## Appendix: The Pulay term in the derivative of an LCAO eigenvalue

### Conventions and result

Let $x$ be a real parameter, such as a nuclear coordinate, and let $\chi_1(x),\dots,\chi_n(x)$ be linearly independent basis functions that depend on it. With a Hermitian one-electron operator $\hat H(x)$, define the matrices

$$
H_{\mu\nu}(x)=\langle\chi_\mu|\hat H|\chi_\nu\rangle,\qquad
S_{\mu\nu}(x)=\langle\chi_\mu|\chi_\nu\rangle .
$$

The orbital $\psi=\sum_\mu c_\mu\chi_\mu$ satisfies

$$
\mathbf H\mathbf c=E\,\mathbf S\mathbf c,\qquad \mathbf c^\dagger\mathbf S\mathbf c=1 .
$$

Inner products are antilinear in the bra. A superscript $x$ on a matrix denotes the full derivative of its elements, including the motion of the basis functions. The operator derivative $d\hat H/dx$ is taken with the functions on which it acts held fixed. The function

$$
\psi^x=\sum_\mu c_\mu\frac{\partial\chi_\mu}{\partial x}
$$

is taken at fixed coefficients.

For a simple (nondegenerate) eigenvalue, the result is

$$
\boxed{\;\frac{dE}{dx}=\mathbf c^\dagger(\mathbf H^x-E\,\mathbf S^x)\mathbf c
=\Big\langle\psi\Big|\frac{d\hat H}{dx}\Big|\psi\Big\rangle
+2\,\mathrm{Re}\,\langle\psi^x|\hat H-E|\psi\rangle\;}
$$

The first term on the far right is the Hellmann–Feynman term, and the second is the Pulay term. Throughout, $\mathbf H$ and $\mathbf S$ are continuously differentiable in $x$. For the operator form, $\chi_\mu$ and $\partial\chi_\mu/\partial x$ lie in the domain of $\hat H$, and the inner products obey the product rule.

### First derivation: frozen coefficients

The idea is to follow the energy of a trial function whose coefficients do not respond to $x$, and to show that its error has no first-order part.

**A differentiable eigenvector.** Fix a point $x_0$ and write $\mathbf c_0$, $E_0$, $\mathbf H_0$, $\mathbf S_0$ for the quantities there. Near $x_0$, look for $\mathbf c(x)$ and $E(x)$ that solve

$$
(\mathbf H-E\mathbf S)\mathbf c=0,\qquad \mathbf c_0^\dagger\mathbf S_0\mathbf c=1 .
$$

The second equation fixes the scale and phase of $\mathbf c(x)$. Linearising the two left-hand sides in $\mathbf c$ and $E$ at $x_0$ gives the map

$$
(\mathbf v,e)\mapsto\big((\mathbf H_0-E_0\mathbf S_0)\mathbf v-e\,\mathbf S_0\mathbf c_0,\;\mathbf c_0^\dagger\mathbf S_0\mathbf v\big).
$$

Suppose that this map gives zero. Multiplication of the first component by $\mathbf c_0^\dagger$ yields $e=0$, because $\mathbf c_0^\dagger(\mathbf H_0-E_0\mathbf S_0)=0$. Then $(\mathbf H_0-E_0\mathbf S_0)\mathbf v=0$, and since $E_0$ is simple, $\mathbf v$ is a multiple of $\mathbf c_0$. The second component makes that multiple zero. The linear map is therefore injective between spaces of equal dimension, hence invertible. By the implicit function theorem there is a continuously differentiable solution $\mathbf c(x),E(x)$ with the required values at $x_0$. In particular,

$$
\mathbf d(x)=\mathbf c_0-\mathbf c(x)=O(x-x_0).
$$

**The remainder.** Consider the Rayleigh quotient with frozen coefficients,

$$
q(x)=\frac{\mathbf c_0^\dagger\mathbf H(x)\mathbf c_0}{\mathbf c_0^\dagger\mathbf S(x)\mathbf c_0}.
$$

Subtract $E(x)$ and insert $\mathbf c_0=\mathbf c(x)+\mathbf d(x)$. The eigenvalue of a Hermitian pair with positive definite $\mathbf S$ is real, so $\mathbf H-E\mathbf S$ is Hermitian. It annihilates $\mathbf c(x)$ from the right, and $\mathbf c(x)^\dagger$ annihilates it from the left. The three terms that contain $\mathbf c(x)$ vanish, which leaves

$$
q(x)-E(x)=\frac{\mathbf d^\dagger(\mathbf H-E\mathbf S)\mathbf d}{\mathbf c_0^\dagger\mathbf S\mathbf c_0}=O\big((x-x_0)^2\big).
$$

This identity holds at finite displacement. Its right-hand side has zero derivative at $x_0$, so

$$
\frac{dE}{dx}\Big|_{x_0}=\frac{dq}{dx}\Big|_{x_0}.
$$

**The matrix form.** At $x_0$ the numerator of $q$ equals $E_0$ and the denominator equals 1. The quotient rule gives

$$
\frac{dq}{dx}\Big|_{x_0}=\mathbf c_0^\dagger\mathbf H^x\mathbf c_0-E_0\,\mathbf c_0^\dagger\mathbf S^x\mathbf c_0 ,
$$

which is the first form of the result.

**The operator form.** The same quotient can be written with the function $\varphi(x)=\sum_\mu c_{0\mu}\chi_\mu(x)$:

$$
q(x)=\frac{\langle\varphi|\hat H|\varphi\rangle}{\langle\varphi|\varphi\rangle}.
$$

At $x_0$ one has $\varphi=\psi$ and $d\varphi/dx=\psi^x$. The derivative of the numerator is

$$
\langle\psi^x|\hat H|\psi\rangle+\Big\langle\psi\Big|\frac{d\hat H}{dx}\Big|\psi\Big\rangle+\langle\psi|\hat H|\psi^x\rangle .
$$

Because $\hat H$ is Hermitian, the outer terms are complex conjugates and add to $2\,\mathrm{Re}\langle\psi^x|\hat H|\psi\rangle$. The derivative of the denominator is $2\,\mathrm{Re}\langle\psi^x|\psi\rangle$ and enters with the factor $-E$. Together they give

$$
\frac{dE}{dx}=\Big\langle\psi\Big|\frac{d\hat H}{dx}\Big|\psi\Big\rangle+2\,\mathrm{Re}\langle\psi^x|\hat H-E|\psi\rangle ,
$$

which completes the first derivation.

### Second derivation: the secular determinant

This route treats $E(x)$ as a root of a scalar equation. It uses the eigenvector at the single point of interest and neither a trial energy nor a displaced eigenvector.

**The implicit root.** Define

$$
\mathbf M(z,x)=\mathbf H(x)-z\,\mathbf S(x),\qquad D(z,x)=\det\mathbf M(z,x).
$$

The eigenvalue satisfies $D(E(x),x)=0$. If $\partial D/\partial z\neq0$ at the root, the implicit function theorem gives

$$
\frac{dE}{dx}=-\frac{\partial D/\partial x}{\partial D/\partial z}.
$$

Jacobi's formula for the derivative of a determinant supplies both partial derivatives:

$$
\frac{\partial D}{\partial x}=\mathrm{tr}\big[\mathrm{adj}(\mathbf M)(\mathbf H^x-z\mathbf S^x)\big],\qquad
\frac{\partial D}{\partial z}=-\mathrm{tr}\big[\mathrm{adj}(\mathbf M)\,\mathbf S\big].
$$

**The adjugate at the root.** At $z=E$ the determinant vanishes, so

$$
\mathbf M\,\mathrm{adj}(\mathbf M)=\mathrm{adj}(\mathbf M)\,\mathbf M=0 .
$$

For a simple eigenvalue the null space of $\mathbf M$ is spanned by $\mathbf c$. The first product shows that each column of the adjugate is a multiple of $\mathbf c$. The second, with $\mathbf M$ Hermitian, shows that each row is a multiple of $\mathbf c^\dagger$. Therefore

$$
\mathrm{adj}(\mathbf M)=\kappa\,\mathbf c\mathbf c^\dagger .
$$

The factor follows from the complete set $\mathbf c_k$ of eigenvectors with $\mathbf c_k^\dagger\mathbf S\mathbf c_l=\delta_{kl}$. Away from the roots,

$$
\mathbf M^{-1}=\sum_k\frac{\mathbf c_k\mathbf c_k^\dagger}{E_k-z},\qquad
D=\det\mathbf S\,\prod_k(E_k-z).
$$

Multiply the two expressions and let $z\to E$. The term that belongs to $E$ alone survives, and

$$
\kappa=\det\mathbf S\prod_{E_k\neq E}(E_k-E)\neq0 .
$$

**The matrix form.** The normalisation gives $\partial D/\partial z=-\kappa\,\mathbf c^\dagger\mathbf S\mathbf c=-\kappa$, which is nonzero as required. The other derivative is $\partial D/\partial x=\kappa\,\mathbf c^\dagger(\mathbf H^x-E\mathbf S^x)\mathbf c$. The factor $\kappa$ cancels in the ratio:

$$
\frac{dE}{dx}=\mathbf c^\dagger(\mathbf H^x-E\,\mathbf S^x)\mathbf c .
$$

**The operator form.** The elements of the secular matrix are $M_{\mu\nu}=\langle\chi_\mu|\hat H-z|\chi_\nu\rangle$. At fixed $z$ their derivative is

$$
\frac{\partial M_{\mu\nu}}{\partial x}=
\Big\langle\frac{\partial\chi_\mu}{\partial x}\Big|\hat H-z\Big|\chi_\nu\Big\rangle
+\Big\langle\chi_\mu\Big|\frac{d\hat H}{dx}\Big|\chi_\nu\Big\rangle
+\Big\langle\chi_\mu\Big|\hat H-z\Big|\frac{\partial\chi_\nu}{\partial x}\Big\rangle .
$$

The trace with $\kappa\,\mathbf c\mathbf c^\dagger$ multiplies each element by $\kappa\,c_\mu^*c_\nu$ and sums over both indices. At $z=E$ the three sums are $\kappa\langle\psi^x|\hat H-E|\psi\rangle$, $\kappa\langle\psi|d\hat H/dx|\psi\rangle$ and the complex conjugate of the first. Division by $\kappa$ gives the operator form and completes the second derivation.

### What each route assumes

Both routes take $\mathbf H$ and $\mathbf S$ Hermitian and continuously differentiable, $\mathbf S$ positive definite, and $E$ simple. Both use the product rule for inner products when they pass to operators. They differ in the rest.

**Frozen coefficients.** This route needs an eigenvector branch whose displacement is of first order in $x-x_0$; the implicit function theorem supplied it from the simplicity of $E$. Hermiticity enters when the terms linear in $\mathbf d$ are removed. The derivative of $\mathbf c$ itself never appears in the result, because the coefficient response contributes to $q-E$ at second order.

**Secular determinant.** This route needs a finite matrix and a simple root of $D$. It needs no eigenvector at neighbouring points. Hermiticity enters when the left null vector is identified with $\mathbf c^\dagger$. If $\mathbf M$ is not Hermitian but the root is still simple, with left null vector $\mathbf l^\dagger$, the adjugate is proportional to $\mathbf c\,\mathbf l^\dagger$, and the same ratio becomes

$$
\frac{dE}{dx}=\frac{\mathbf l^\dagger(\mathbf H^x-E\mathbf S^x)\mathbf c}{\mathbf l^\dagger\mathbf S\mathbf c}.
$$

**Degeneracy.** At a multiple eigenvalue of the Hermitian problem, the linear map of the first route acquires a null vector. In the second, the rank of $\mathbf M$ is at most $n-2$, its adjugate is zero, and the ratio is undefined. Neither proof then applies.

**Self-consistent fields.** Neither derivation of the matrix form asks how $\mathbf H$ comes to depend on $x$. It therefore holds for a Fock matrix evaluated along a differentiable self-consistent solution, provided that $\mathbf H^x$ includes the change of the density. In the operator form that change belongs to $d\hat H/dx$.

### Linear H$_3^+$ in an extended Hückel basis

Atomic units are used: lengths in $a_0$, energies in $E_h$. The nuclei lie at $-R$, $0$ and $R$ on the $z$ axis, and $x=R$ is the symmetric stretch. Each carries one normalised s Gaussian,

$$
\chi_A(\mathbf r)=\Big(\frac{2a}{\pi}\Big)^{3/4}e^{-a|\mathbf r-\mathbf R_A|^2}.
$$

The overlaps of neighbours and of the end functions are

$$
\sigma_1=e^{-aR^2/2},\qquad \sigma_2=e^{-2aR^2}.
$$

The extended Hückel matrix has diagonal elements $\varepsilon<0$ and off-diagonal elements $K\varepsilon S_{AB}$ with $K>1$. In matrix form,

$$
\mathbf H=\varepsilon\big[(1-K)\mathbf 1+K\mathbf S\big].
$$

**Closed solution.** An eigenvector $\mathbf u$ of $\mathbf S$ with eigenvalue $s$ also solves the secular problem, with

$$
E=\varepsilon\Big(K-\frac{K-1}{s}\Big).
$$

Since $\varepsilon<0$ and $K>1$, the lowest energy belongs to the largest $s$. Its unnormalised vector is $(1,t,1)$, where

$$
s=1+\frac{\sigma_2}{2}+\sqrt{\frac{\sigma_2^2}{4}+2\sigma_1^2},\qquad t=\frac{s-1-\sigma_2}{\sigma_1}>0 .
$$

For $\mathbf u^\dagger\mathbf u=1$ the normalised coefficients are $\mathbf c=\mathbf u/\sqrt s$. The matrix form of the result, with $\mathbf H^R=K\varepsilon\mathbf S^R$, gives

$$
\frac{dE}{dR}=(K\varepsilon-E)\,\mathbf c^\dagger\mathbf S^R\mathbf c
=\frac{\varepsilon(K-1)}{s^2}\,s',
$$

$$
s'=\mathbf u^\dagger\mathbf S^R\mathbf u=-aR\,\frac{4t\sigma_1+8\sigma_2}{2+t^2}.
$$

Direct differentiation of the closed energy gives the same expression. Because $s'<0$, the derivative is positive for every $R>0$. The two electrons of H$_3^+$ occupy this orbital, so the orbital-energy sum $2E$ rises with $R$ and has no stationary distance.

Take $R=$ 1.6 $a_0$ and the assumed parameters $a=$ 0.9 $a_0^{-2}$, $\varepsilon=$ −0.5 $E_h$ and $K=$ 1.75. Then $s=$ 1.452, $E=$ −0.6167 $E_h$ and $dE/dR=$ 0.1196 $E_h/a_0$. Without the overlap term, $\mathbf c^\dagger\mathbf H^R\mathbf c=K\varepsilon s'/s$ would give 0.4053 $E_h/a_0$, larger by the factor $Ks/(K-1)=$ 3.39.

The overlap term $-E\,\mathbf c^\dagger\mathbf S^R\mathbf c$ in the matrix form is followed here along the symmetric stretch: the plot shows $dE/dR$ and the value $\mathbf c^\dagger\mathbf H^R\mathbf c$ left without that term, with $a=$ 0.9 $a_0^{-2}$, $\varepsilon=$ −0.5 $E_h$ and $K=$ 1.75 held fixed. The full derivative stays positive for every $R>0$, so the orbital energy has no minimum there. Omission of the overlap term keeps this sign but makes the slope too large, most visibly at short distances.

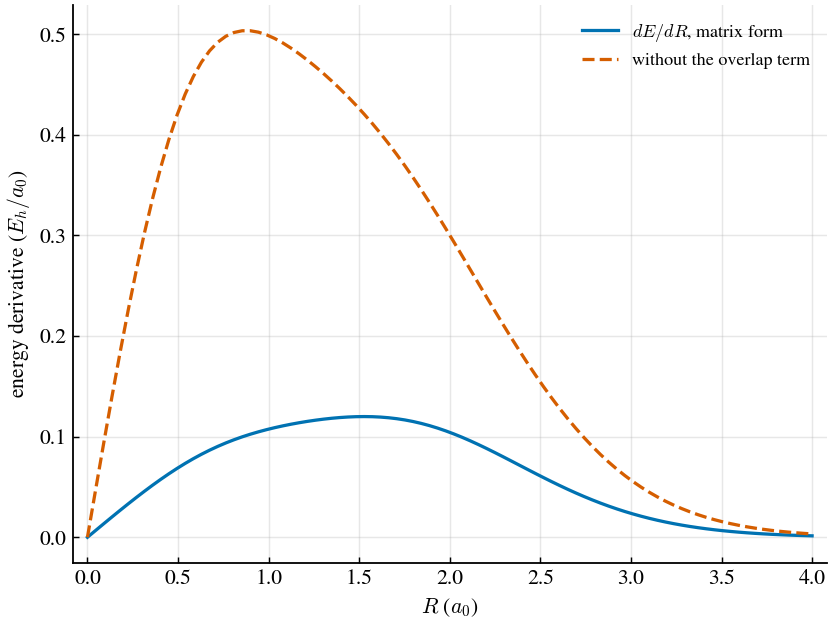

**The split needs an operator.** The extended Hückel matrix fixes the sum of the two terms, but not their separate values. Let $\hat P$ project on the basis span and let $\hat Q=1-\hat P$. The secular equation states that $\hat P(\hat H-E)\psi=0$, so

$$
2\,\mathrm{Re}\langle\psi^x|\hat H-E|\psi\rangle=2\,\mathrm{Re}\langle\hat Q\psi^x|\hat H\psi\rangle .
$$

The Pulay term thus depends on the coupling of $\psi$ to functions outside the span, which the three-by-three matrix does not contain. One possible choice of operator is

$$
\hat H_P=\sum_{\mu\nu}|\chi_\mu\rangle A_{\mu\nu}\langle\chi_\nu|,\qquad \mathbf A=\mathbf S^{-1}\mathbf H\mathbf S^{-1}.
$$

It reproduces $\mathbf H$ and has no coupling out of the span, so its Pulay term is zero. To find its Hellmann–Feynman term, set $B_{\mu\nu}=\langle\chi_\mu|\partial\chi_\nu/\partial x\rangle$, so that $\mathbf S^x=\mathbf B+\mathbf B^\dagger$. With $\mathbf A\mathbf S\mathbf c=E\mathbf c$,

$$
\Big\langle\psi\Big|\frac{d\hat H_P}{dx}\Big|\psi\Big\rangle
=E\,\mathbf c^\dagger\mathbf S^x\mathbf c+\mathbf c^\dagger\mathbf S\mathbf A^x\mathbf S\mathbf c .
$$

Differentiating $\mathbf S\mathbf A\mathbf S=\mathbf H$ turns the last term into $\mathbf c^\dagger\mathbf H^x\mathbf c-2E\,\mathbf c^\dagger\mathbf S^x\mathbf c$. The sum is $\mathbf c^\dagger(\mathbf H^x-E\mathbf S^x)\mathbf c$, the whole derivative.

**An operator with a Pulay term.** Keep the three functions, but replace the Hückel matrix by that of the model operator

$$
\hat h=-\tfrac12\nabla^2-U\sum_C e^{-b|\mathbf r-\mathbf R_C|^2},
$$

with assumed depth $U=$ 4 $E_h$ and assumed exponent $b=$ 1.2 $a_0^{-2}$. To separate the two terms, give the bra centres, ket centres and wells independent positions $\zeta_Au$, $\zeta_Bv$ and $\zeta_Cw$, with $\zeta=-1,0,1$. Define

$$
\Delta=\zeta_Au-\zeta_Bv,\quad P=\tfrac12(\zeta_Au+\zeta_Bv),\quad \eta=\frac{2a}{2a+b},\quad \gamma=b\eta .
$$

The product of two basis functions is $e^{-a\Delta^2/2}$ times a normalised Gaussian density of exponent $2a$ centred at $P$. Integration gives

$$
S_{AB}=e^{-a\Delta^2/2},
$$

$$
h_{AB}=S_{AB}\Big[\frac a2(3-a\Delta^2)-U\eta^{3/2}\sum_Ce^{-\gamma(P-\zeta_Cw)^2}\Big].
$$

All coefficients are real. After differentiation one sets $u=v=w=R$:

$$
\Big\langle\psi\Big|\frac{d\hat h}{dR}\Big|\psi\Big\rangle=\mathbf c^{T}\frac{\partial\mathbf h}{\partial w}\mathbf c,
\qquad
2\langle\psi^R|\hat h-E|\psi\rangle=2\,\mathbf c^{T}\Big(\frac{\partial\mathbf h}{\partial u}-E\frac{\partial\mathbf S}{\partial u}\Big)\mathbf c .
$$

For the lowest orbital, at the same $R$ and $a$, the model gives the following values, each rounded separately.

| Quantity | Value |
|---|---|
| Orbital energy $E$ / $E_h$ | -1.32387 |
| Hellmann–Feynman term / ($E_h/a_0$) | 1.07986 |
| Pulay term / ($E_h/a_0$) | 0.13946 |
| Sum of the two terms / ($E_h/a_0$) | 1.21933 |
| Central difference of $E(R)$ / ($E_h/a_0$) | 1.21933 |

The central difference comes from the eigenvalues at $R\pm$ 0.0001 $a_0$. It agrees with the sum of both terms, and the Hellmann–Feynman term alone differs from it by the Pulay term.